# Reading anharmonicity from the best step

A force can be obtained from two energies: stretch a bond by $h$, shorten it by $h$, and divide the energy difference by $-2h$. Suppose each energy carries an independent random error with zero mean and standard deviation $\sigma = 1$ meV. The figure shows the resulting force error for a model bond, a Morse curve 4 eV deep with its minimum at 1 Å. The step that gives the smallest error turns out to measure a property of the bond itself.

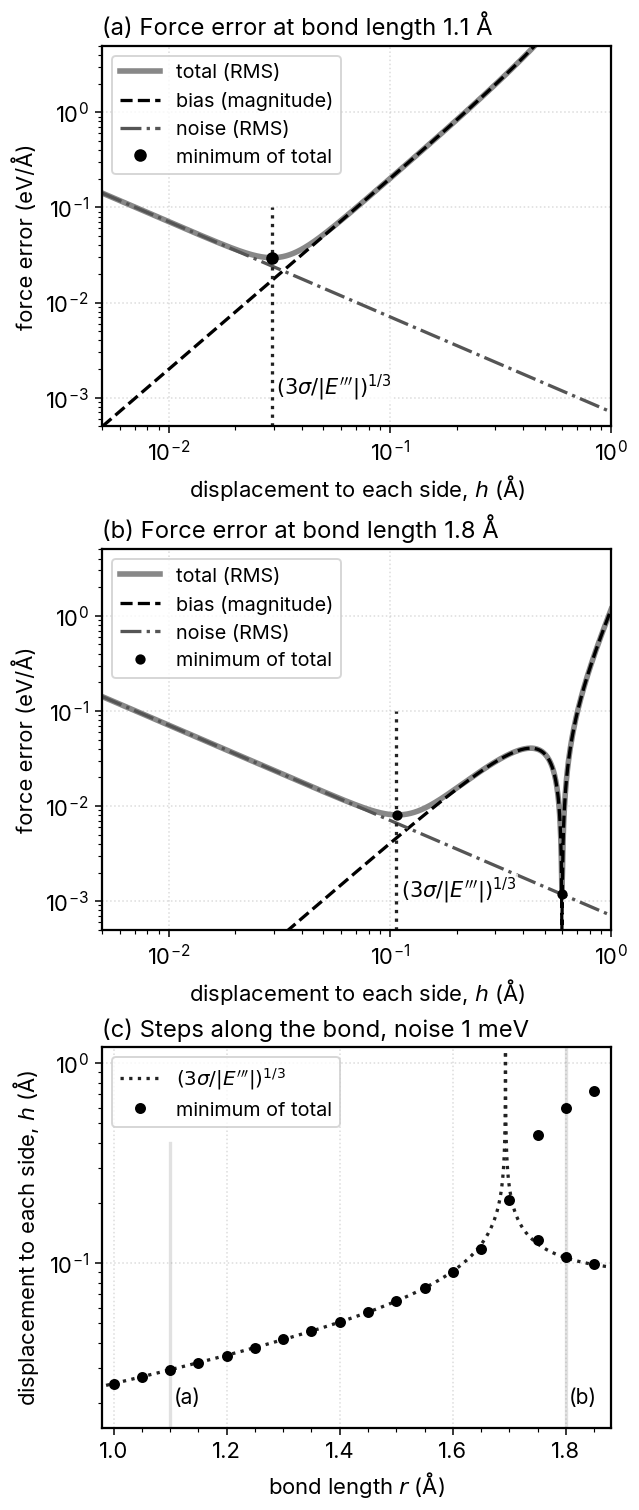

Start with the two thin lines in panel (a). The falling one is noise. The energy errors stay the same size while the division by $2h$ magnifies them, so the noise is $\sigma/(\sqrt2\,h)$. The rising dashed line is bias, the error that would remain with perfect energies. A parabola would give none, because its slope at the midpoint equals the slope of the chord across it. Bias appears when the curvature changes along the bond, and for short steps its magnitude is $|E'''|h^2/6$, where $E'''$ is the third derivative of the energy with respect to bond length.

The squares of the two errors add. Squared bias grows as $h^4$ and squared noise falls as $h^{-2}$, so their changes balance when the squared noise is twice the squared bias. This puts the minimum slightly to the left of the crossing of the lines, at

$$h_*^3=\frac{3\sigma}{|E'''|}, \qquad\text{or}\qquad |E'''|=\frac{3\sigma}{h_*^3}.$$

The second form turns a best step into an anharmonicity. Read $h$ at the black dot in panel (a), cube it, and divide it into 0.003 eV. The result should lie somewhere between 110 and 125 eV/Å³, since the cube magnifies any reading error threefold.

The dashed line gives the same quantity without using the noise. At $h=0.1$ Å it stands at about 0.2 eV/Å, so

$$|E'''|\approx\frac{6\times0.2}{(0.1)^2}=120\ \text{eV/Å}^3.$$

One route looks for the place where noise and bias balance; the other measures how far a noiseless difference misses the true slope. Both find the same third derivative.

Now compare the bond stretched to 1.8 Å. The left-hand dot in panel (b) lies at a step about 3.7 times as long as the one in panel (a). Since $3.7^3\approx51$, the third derivative must be some fifty times smaller. The dashed lines can check this: compare their heights at $h=0.1$ Å in the two panels.

Panel (c) follows the best step along the bond. The dotted curve, which is the formula for $h_*$, shoots upward at one bond length. There $E'''=0$: the curvature of the energy has stopped falling and is about to rise. The spike therefore marks the length at which the curvature is most negative. The actual best step remains finite, as the dot beside the spike shows, because the next term in the bias, which contains the fifth derivative, takes over the task of limiting it.

Beyond the spike, a second set of dots appears high above the dotted curve. Panel (b) shows where they come from. Near $h=0.6$ Å the bias passes through zero, and only noise is left. The error is smaller here than at the left-hand minimum, yet this step doesn't measure the local anharmonicity. Putting it into the formula would give

$$\frac{0.003}{(0.6)^3}\approx0.014\ \text{eV/Å}^3,$$

more than a hundred times too small. The two energies now come from bonds of 1.2 and 2.4 Å, and the cancellation depends on the shape of the curve over that whole range. To turn a step into a third derivative, use a minimum at which the bias is still rising as $h^2$: a straight dashed line of slope 2 on these logarithmic axes.